\section*{How logarithmic discretisation weakens hybridisation: the factor $A_\Lambda$}

A localised level with on-site repulsion $U$, coupled to a metallic contact, is described by the Anderson model. Its numerical renormalisation-group treatment divides the contact's energy band into intervals whose edges shrink by a factor $\Lambda>1$, and keeps one state per interval and spin. The derivation below shows that this replacement lowers the low-energy hybridisation from $\Gamma$ to $\Gamma/A_\Lambda$, with
\begin{equation}
A_\Lambda=\frac{\ln\Lambda}{2}\,\frac{1+\Lambda^{-1}}{1-\Lambda^{-1}},
\label{eq:A}
\end{equation}
and that the leading Kondo exponent is thereby multiplied by $A_\Lambda$.

\section{Model and conventions}

Energies are measured from the Fermi level, and $\hbar=1$, so that frequencies are energies. The band extends from $-D$ to $D$ with the constant density of states $\rho=1/(2D)$ per spin. Its operators obey $\{a_{\varepsilon\sigma},a^\dagger_{\varepsilon'\sigma'}\}=\delta(\varepsilon-\varepsilon')\delta_{\sigma\sigma'}$. The level couples to the normalised band orbital
\begin{equation}
f_\sigma=\sqrt{\rho}\int_{-D}^{D}a_{\varepsilon\sigma}\,d\varepsilon,
\qquad \{f_\sigma,f^\dagger_{\sigma}\}=2D\rho=1 .
\label{eq:f}
\end{equation}
The Hamiltonian of the symmetric model is
\begin{equation}
\begin{aligned}
H={}&-\frac U2\sum_\sigma d^\dagger_\sigma d_\sigma
+U\,d^\dagger_\uparrow d_\uparrow d^\dagger_\downarrow d_\downarrow
+\sum_\sigma\int_{-D}^{D}\varepsilon\,a^\dagger_{\varepsilon\sigma}a_{\varepsilon\sigma}\,d\varepsilon\\
&+V\sum_\sigma\left(d^\dagger_\sigma f_\sigma+f^\dagger_\sigma d_\sigma\right),
\end{aligned}
\label{eq:H}
\end{equation}
with real $V$. An empty level and a doubly occupied level both have energy $0$, and a singly occupied level has energy $-U/2$.

The band is quadratic in its operators, so it can be integrated out exactly. The resulting action of the level contains the band through the hybridisation function
\begin{equation}
\Delta(i\omega)=V^2\int_{-D}^{D}\frac{\rho\,d\varepsilon}{i\omega-\varepsilon}
=-2i\rho V^2\arctan\frac D\omega ,\qquad \omega>0 .
\label{eq:cont}
\end{equation}
The real part vanishes because the contributions of $\varepsilon$ and $-\varepsilon$ cancel. For $\omega/D\to0$ the arctangent tends to $\pi/2$, which gives
\begin{equation}
-\operatorname{Im}\Delta(i\omega)\to\Gamma,\qquad \Gamma=\pi\rho V^2=\frac{\pi V^2}{2D}.
\label{eq:Gamma}
\end{equation}
This fixes the convention for $\Gamma$: it is the half-width of the level at $U=0$ in the wide-band limit. It also supplies the criterion for the discretised band, whose effective $\Gamma$ is read from the same low-frequency function.

\section{One state per interval}

For $n=0,1,2,\dots$ the positive interval $n$ runs from $D\Lambda^{-n-1}$ to $D\Lambda^{-n}$, and the negative interval is its mirror image. Both have the width
\begin{equation}
d_n=D\Lambda^{-n}(1-\Lambda^{-1}).
\end{equation}
In each positive interval define the averaged operator
\begin{equation}
a_{n\sigma}=\frac1{\sqrt{d_n}}\int_{D\Lambda^{-n-1}}^{D\Lambda^{-n}}a_{\varepsilon\sigma}\,d\varepsilon ,
\end{equation}
and let $b_{n\sigma}$ be its counterpart in the negative interval. The factor $1/\sqrt{d_n}$ normalises both. Since $f_\sigma$ has constant amplitude in energy, splitting the integral in \eqref{eq:f} gives
\begin{equation}
f_\sigma=\sum_{n=0}^{\infty}\sqrt{w_n}\,(a_{n\sigma}+b_{n\sigma}),\qquad
w_n=\rho d_n=\frac{1-\Lambda^{-1}}2\Lambda^{-n}.
\label{eq:w}
\end{equation}
The geometric series gives $2\sum_n w_n=1$, so no part of the orbital $f_\sigma$ is lost.

The approximation enters through the band energy. The operator $\varepsilon$ connects the averaged state of an interval to other states of that interval, which are orthogonal to it. These orthogonal states are discarded. The projected band Hamiltonian then assigns to the averaged state its mean energy,
\begin{equation}
E_n=\frac1{d_n}\int_{D\Lambda^{-n-1}}^{D\Lambda^{-n}}\varepsilon\,d\varepsilon
=\frac{D\Lambda^{-n}}2(1+\Lambda^{-1}),
\label{eq:E}
\end{equation}
which is the midpoint of the interval. The negative state has energy $-E_n$. Different intervals remain uncoupled, because $\varepsilon$ is diagonal in energy.

\section{The deficit of one interval}

Low-energy processes contain the weight of a band state divided by its energy. In the continuum, one interval contributes
\begin{equation}
\int_{D\Lambda^{-n-1}}^{D\Lambda^{-n}}\frac{\rho\,d\varepsilon}{\varepsilon}=\rho\ln\Lambda .
\label{eq:logc}
\end{equation}
The single retained state contributes instead
\begin{equation}
g\equiv\frac{w_n}{E_n}=\frac1D\,\frac{1-\Lambda^{-1}}{1+\Lambda^{-1}}
=2\rho\,\frac{1-\Lambda^{-1}}{1+\Lambda^{-1}}
=\frac{\rho\ln\Lambda}{A_\Lambda}.
\label{eq:g}
\end{equation}
The last step uses \eqref{eq:A}. The ratio $g$ does not depend on $n$, so every interval has the same relative deficit.

The direction of the change follows from averages. Let $\langle\cdot\rangle$ denote the uniform average over one positive interval. Then $\langle\varepsilon\rangle=E_n$ and $\langle1/\varepsilon\rangle=\ln\Lambda/d_n$, and therefore
\begin{equation}
A_\Lambda=\langle\varepsilon\rangle\left\langle\frac1\varepsilon\right\rangle
>\left\langle\sqrt\varepsilon\,\frac1{\sqrt\varepsilon}\right\rangle^2=1 .
\label{eq:CS}
\end{equation}
This is the Cauchy--Schwarz inequality. It is strict because $\varepsilon$ varies within the interval. Placing all weight at the mean energy thus underestimates the mean inverse energy.

For closely spaced intervals, put $y=\tfrac12\ln\Lambda$. Multiplying numerator and denominator of \eqref{eq:A} by $e^{y}$ yields
\begin{equation}
A_\Lambda=y\,\frac{\cosh y}{\sinh y}
=\frac{1+y^2/2+O(y^4)}{1+y^2/6+O(y^4)}
=1+\frac{(\ln\Lambda)^2}{12}+O\!\left((\ln\Lambda)^4\right).
\label{eq:small}
\end{equation}
The factor tends to $1$ as $\Lambda\to1$, where the continuum is recovered.

\section{The effective hybridisation}

The ratio \eqref{eq:g} suggests $\Gamma/A_\Lambda$. The full hybridisation function of the discretised band confirms it. The two states of index $n$ give
\begin{equation}
\frac{w_n}{i\omega-E_n}+\frac{w_n}{i\omega+E_n}
=-\frac{2i\omega w_n}{\omega^2+E_n^2}.
\end{equation}
With $w_n=gE_n$ and the identity $2\omega E/(\omega^2+E^2)=1/\cosh[\ln(\omega/E)]$, the sum becomes
\begin{equation}
-\operatorname{Im}\Delta_\Lambda(i\omega)
=V^2g\sum_{n=0}^{\infty}\frac1{\cosh(x+nL)},
\qquad L=\ln\Lambda,\quad x=\ln\frac\omega{E_0}.
\label{eq:sum}
\end{equation}
Here $E_n=E_0\Lambda^{-n}$ was used.

For $\omega\ll D$ the sum may be extended to all integers. Each added term is smaller than $2\omega/E_n$, so the terms with $n\le-1$ add less than
\begin{equation}
\sum_{m=1}^{\infty}\frac{2\omega}{E_0\Lambda^m}=\frac{2\omega}{E_0(\Lambda-1)},
\end{equation}
which vanishes as $\omega/D\to0$ at fixed $\Lambda$.

The extended sum is periodic in $x$ with period $L$. Its Fourier coefficients require the integral
\begin{equation}
I(k)=\int_{-\infty}^{\infty}\frac{e^{-ikt}}{\cosh t}\,dt .
\end{equation}
Close the contour along the line $t+i\pi$. On this line $\cosh$ changes sign and the exponential gains the factor $e^{\pi k}$. The vertical sides vanish at infinity. The enclosed pole at $t=i\pi/2$ has residue $e^{\pi k/2}/i$, so
\begin{equation}
(1+e^{\pi k})I(k)=2\pi e^{\pi k/2},\qquad
I(k)=\frac{\pi}{\cosh(\pi k/2)} .
\label{eq:FT}
\end{equation}
Poisson's summation formula, with $k=2\pi m/L$, now gives
\begin{equation}
\sum_{n=-\infty}^{\infty}\frac1{\cosh(x+nL)}
=\frac\pi L\left[1+2\sum_{m=1}^{\infty}
\frac{\cos(2\pi mx/L)}{\cosh(\pi^2m/L)}\right].
\label{eq:poisson}
\end{equation}
The prefactor follows from \eqref{eq:g}:
\begin{equation}
V^2g\,\frac\pi L=\frac{\pi\rho V^2}{A_\Lambda}=\frac\Gamma{A_\Lambda}.
\end{equation}
Hence, for $\omega/D\to0$,
\begin{equation}
-\operatorname{Im}\Delta_\Lambda(i\omega)\simeq\frac{\Gamma}{A_\Lambda}
\left[1+2\sum_{m=1}^{\infty}\frac{\cos(2\pi mx/L)}{\cosh(\pi^2m/L)}\right].
\label{eq:result}
\end{equation}

The cosine terms average to zero over one period of $\ln\omega$. The effective hybridisation, defined as this logarithmic average, is therefore
\begin{equation}
\boxed{\;\Gamma_{\rm eff}=\frac{\Gamma}{A_\Lambda}\;}
\label{eq:Geff}
\end{equation}
The remaining ripple can be bounded. Since $1/\cosh z\le2e^{-z}$ for $z>0$, its relative size is at most
\begin{equation}
4\sum_{m=1}^{\infty}q^m=\frac{4q}{1-q},\qquad q=e^{-\pi^2/\ln\Lambda}.
\label{eq:ripple}
\end{equation}

At low frequency the hybridisation for $\Lambda=$ 10 oscillates visibly about $\Gamma/A_\Lambda$, while for $\Lambda=$ 2 it settles on a plateau without visible ripple. The curves show $-\operatorname{Im}\Delta(i\omega)/\Gamma$ against $\omega/D$ for these two discretised bands and for the continuous band, with $V$ and $D$ held fixed. Both discretised bands stay below the continuous one at low frequency, and the deficit is larger for the larger $\Lambda$.

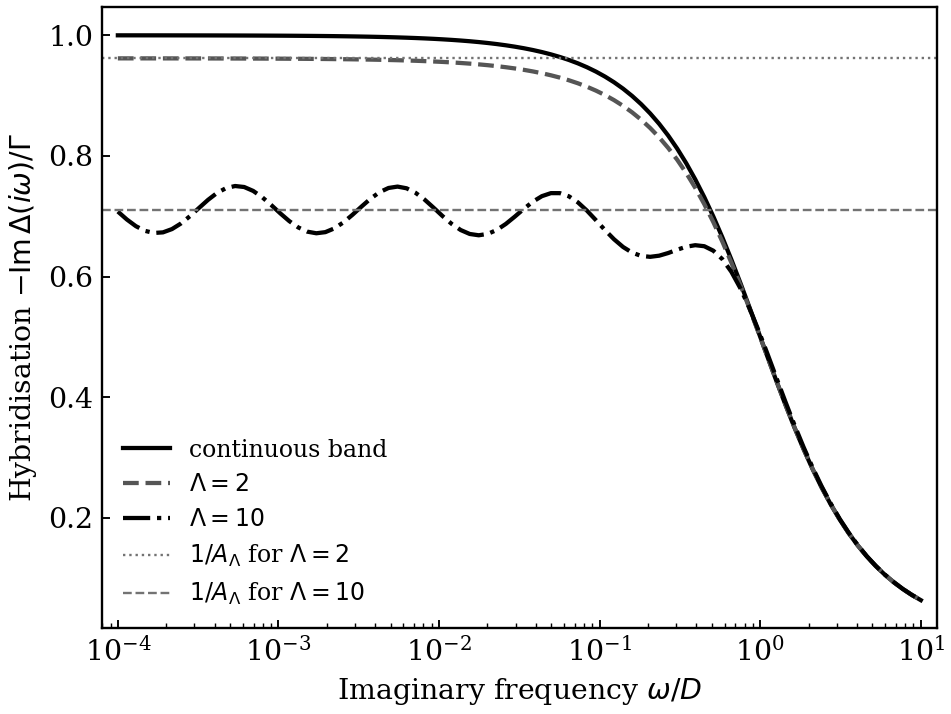

\section{From hybridisation to exchange}

For the Kondo exponent, take $D\ll U/2$ and $V\ll U$. The level is then singly occupied at low energy, and $V$ is treated in second order. Both virtual states, empty and doubly occupied, cost $U/2$ when band energies are dropped from the denominators. The effective interaction is
\begin{equation}
H_2=-\frac{2V^2}{U}\sum_{\alpha\beta}
\left(d^\dagger_\alpha f_\alpha f^\dagger_\beta d_\beta
+f^\dagger_\beta d_\beta d^\dagger_\alpha f_\alpha\right).
\end{equation}
Moving the level operators to the left and using $\sum_\alpha d^\dagger_\alpha d_\alpha=1$ turns the sum into
\begin{equation}
1+n_f-2\sum_{\alpha\beta}d^\dagger_\alpha d_\beta f^\dagger_\beta f_\alpha ,
\qquad n_f=\sum_\alpha f^\dagger_\alpha f_\alpha .
\end{equation}
Define the spins $\mathbf S=\tfrac12d^\dagger\boldsymbol\sigma d$ and $\mathbf s=\tfrac12f^\dagger\boldsymbol\sigma f$. The completeness relation of the Pauli matrices, $\boldsymbol\sigma_{\alpha\beta}\cdot\boldsymbol\sigma_{\gamma\delta}=2\delta_{\alpha\delta}\delta_{\beta\gamma}-\delta_{\alpha\beta}\delta_{\gamma\delta}$, gives
\begin{equation}
\sum_{\alpha\beta}d^\dagger_\alpha d_\beta f^\dagger_\beta f_\alpha
=2\,\mathbf S\cdot\mathbf s+\tfrac12n_f .
\end{equation}
The terms in $n_f$ cancel, and up to a constant
\begin{equation}
H_2=J\,\mathbf S\cdot\mathbf s,\qquad J=\frac{8V^2}{U},\qquad
\rho J=\frac{8\Gamma}{\pi U}.
\label{eq:J}
\end{equation}
The orbital $f_\sigma$ is fully represented by the retained states, so discretisation leaves $J$ itself unchanged. What changes is the sum of weight divided by energy, per unit of logarithmic energy range, from $\rho$ to $\rho/A_\Lambda$ by \eqref{eq:g}. The dimensionless exchange becomes
\begin{equation}
(\rho J)_{\rm eff}=\frac{\rho J}{A_\Lambda}=\frac{8\Gamma_{\rm eff}}{\pi U}.
\label{eq:Jeff}
\end{equation}

\section{The Kondo exponent}

The low-energy scale follows from one-loop scaling: the outermost band states are removed step by step, and their effect on $J$ is kept to second order in $J$. Energies of the remaining states are set to zero in the denominators.

Consider a pair of removed states at $\pm E$, each with weight $w$ in $f_\sigma$. The upper state is empty and the lower one is filled with both spins. Two processes scatter a remaining electron from spin $\alpha$ to spin $\beta$:
\begin{itemize}
\item The electron enters the empty state and leaves it again. The spin factors are $S^bS^a(\sigma^b\sigma^a)_{\beta\alpha}/4$, where $a$ labels the first event and $b$ the second.
\item An electron first leaves the filled state, and the original electron then fills the hole. The order of the Pauli matrices is reversed, and the exchange of fermion operators supplies a minus sign.
\end{itemize}
Both have the energy denominator $-E$. Processes that leave no remaining electron operator add a constant, since $\sum_{ab}\operatorname{tr}(\sigma^a\sigma^b)S^bS^a$ is a number. The sum of the two scattering processes is
\begin{equation}
-\frac{J^2w}{E}\sum_{ab}S^bS^a\,\frac{[\sigma^b,\sigma^a]}4
=+\frac{J^2w}{E}\,\mathbf S\cdot\frac{\boldsymbol\sigma}2 .
\label{eq:comm}
\end{equation}
The equality follows from $[\sigma^b,\sigma^a]=2i\sum_c\epsilon_{bac}\sigma^c$ and the corresponding commutator of the spin components. The result has the form of the original exchange, so $J$ grows by $J^2w/E$.

\subsection*{Continuous band}

A layer of thickness $dE$ has $w=\rho\,dE$ on each side. Lowering the band edge from $D$ to $E$ therefore gives
\begin{equation}
\frac1{J(E)}=\frac1J-\rho\ln\frac DE .
\end{equation}
Let $E^*$ be the edge at which $J(E)$ reaches a fixed value $K$. Then $\ln(D/E^*)=1/(\rho J)-1/(\rho K)$. The Kondo exponent $X$ is the leading part of this logarithm for small $\rho J$:
\begin{equation}
X=\frac1{\rho J}=\frac{\pi U}{8\Gamma}.
\label{eq:X}
\end{equation}
The Kondo scale contains the exponential factor $e^{-X}$.

\subsection*{Discretised band}

Removing interval $n$ changes the exchange by the same rule with $w/E=g$:
\begin{equation}
J_{n+1}=J_n+gJ_n^2,\qquad J_0=J .
\label{eq:rec}
\end{equation}
Taking reciprocals gives
\begin{equation}
\frac1{J_n}-\frac1{J_{n+1}}=\frac{g}{1+gJ_n}=g-g\,\frac{gJ_n}{1+gJ_n}.
\label{eq:recip}
\end{equation}
Let $N$ be the first index with $J_N\ge K$. Summation over the $N$ removed intervals yields
\begin{equation}
Ng=\frac1J-\frac1{J_N}+g\sum_{n=0}^{N-1}\frac{gJ_n}{1+gJ_n}.
\end{equation}
The last sum is bounded. For $z>0$, $\ln(1+z)=\int_0^z dt/(1+t)\ge z/(1+z)$, and \eqref{eq:rec} gives $1+gJ_n=J_{n+1}/J_n$. Hence
\begin{equation}
0\le\sum_{n=0}^{N-1}\frac{gJ_n}{1+gJ_n}\le\ln\frac{J_N}{J}.
\end{equation}
Since $J_{N-1}<K$, the value $J_N$ stays below $K+gK^2$. After multiplication by $J$, the corrections $J/J_N$ and $gJ\ln(J_N/J)$ both vanish as $J\to0$, so $NgJ\to1$.

The band edge after $N$ steps is $D\Lambda^{-N}$, and its logarithmic distance from $D$ is $N\ln\Lambda$. The leading exponent of the discretised model is therefore
\begin{equation}
\boxed{\;X_\Lambda=\frac{\ln\Lambda}{gJ}=\frac{A_\Lambda}{\rho J}
=A_\Lambda\,\frac{\pi U}{8\Gamma}=\frac{\pi U}{8\Gamma_{\rm eff}}\;}
\label{eq:XL}
\end{equation}
This agrees with inserting \eqref{eq:Geff} into the continuum exponent \eqref{eq:X}.

\subsection*{Compensation}

To represent a continuous band with hybridisation $\Gamma$, the discretised calculation must start from a larger input value. Requiring $\Gamma_{\rm in}/A_\Lambda=\Gamma$ gives
\begin{equation}
\Gamma_{\rm in}=A_\Lambda\Gamma,\qquad V_{\rm in}=\sqrt{A_\Lambda}\,V .
\label{eq:fix}
\end{equation}
With this input, the effective hybridisation is $\Gamma$ and the exponent \eqref{eq:XL} returns to $\pi U/(8\Gamma)$.

\section{Numerical illustration}

Take the symmetric model with $U/(\pi\Gamma)=$ 4 and $\Lambda=$ 2, under the premises used above.

\begin{enumerate}
\item Equation \eqref{eq:A} gives $A_\Lambda=$ 1.0397. The quadratic form in \eqref{eq:small} gives 1.0400.
\item The effective hybridisation is $\Gamma_{\rm eff}/\Gamma=$ 0.9618, a reduction of 3.82 percent. The discretised level thus has $U/(\pi\Gamma_{\rm eff})=$ 4.159.
\item The bound \eqref{eq:ripple} on the relative ripple of the low-frequency hybridisation is 2.6 × 10⁻⁶.
\item The continuum exponent is $X=\pi^2/8$ times $U/(\pi\Gamma)$, which equals 4.935. The discretised exponent is $X_\Lambda=$ 5.131.
\item The exponential factor of the Kondo scale changes by $e^{-(X_\Lambda-X)}=$ 0.822, a reduction of 17.8 percent.
\item Compensation by \eqref{eq:fix} requires $\Gamma_{\rm in}/\Gamma=$ 1.040, or $V_{\rm in}/V=$ 1.020. The input ratio is then $U/(\pi\Gamma_{\rm in})=$ 3.847, and the exponent returns to 4.935.
\end{enumerate}

The relative loss in the exponential factor exceeds the relative loss in $\Gamma$, because the change of the exponent is $(A_\Lambda-1)X$ and $X$ is larger than one here.